# Spin current and the spin density it leaves behind

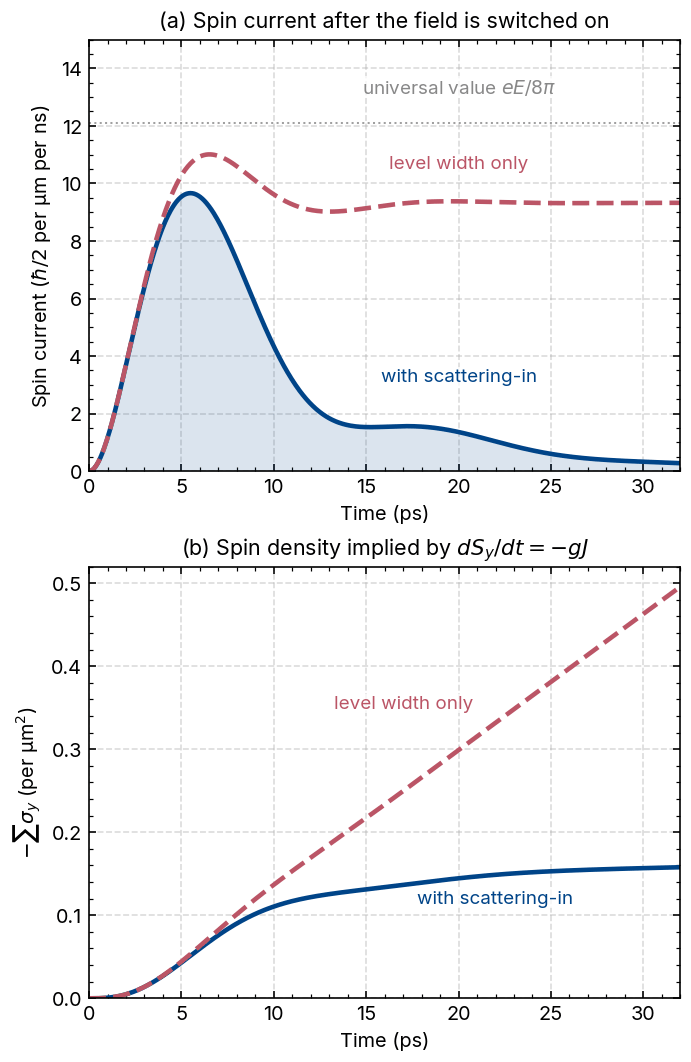

A two-dimensional electron gas with Rashba coupling $\alpha$ can be probed in two ways. One follows the sideways flow $J$ of $z$ spins, over in picoseconds; the other measures a static density of spins along $y$, for instance optically. The coupling ties them together. In a uniform region,

$$\frac{dS_y}{dt}=-gJ,\qquad g=\frac{2m\alpha}{\hbar^2},$$

where $S_y$ is the $y$-spin density and $m$ the effective mass. Spin-independent scatterers exert no torque on the spin, so they add no term.

The curves are calculated from kinetic equations for a GaAs-like channel with short-range scatterers, in a field $E$ of 1 V/cm switched on suddenly. Only Rashba coupling is included; in a real GaAs well the Dresselhaus coupling can be as large and would change the transient strongly.

## Area becomes height

One full grid box in panel (a) is 5 ps wide and 2 units high, which makes 0.010 spins per µm. With $1/g=0.569$ µm, it adds $0.010/0.569\approx0.018$ per µm² to the density in panel (b). Count the shaded boxes, piecing together the partly filled ones, and multiply: you arrive at the right-hand end of the solid curve below. The static density is the record of a pulse that has passed.

The same relation tests the dashed curve, in which collisions give the levels a width but no electrons are scattered back in. Its current settles near 9.3 units. Every further 10 ps must then add

$$\frac{9.3\times0.010}{0.569}\approx0.16\ \text{per µm}^2,$$

about as much as the solid curve gains in total. Hence the unending straight climb in panel (b). A spin density that has stopped changing requires zero average spin current in the uniform region, however weak the scattering.

## A static measurement of a vanished current

The dotted line marks $eE/8\pi$, the spin current of a gas without scattering, with $e$ the elementary charge. The solid curve never reaches it, yet its total area equals that of a rectangle as high as this line and $2\tau$ wide, where $\tau$ is the scattering time. The final density therefore obeys

$$|S_y|=g\,\frac{eE}{8\pi}\,2\tau .$$

Here $\tau=3.8$ ps. Take the final height of the solid curve in panel (b), multiply by 0.569 µm and divide by 0.0076 ns. The result falls within a few per cent of the dotted line, slightly low because the curve is still rising at 32 ps.

Within this model, a steady spin density, together with $g$ and $\tau$, thus reveals the universal spin current, although the steady spin current itself is zero.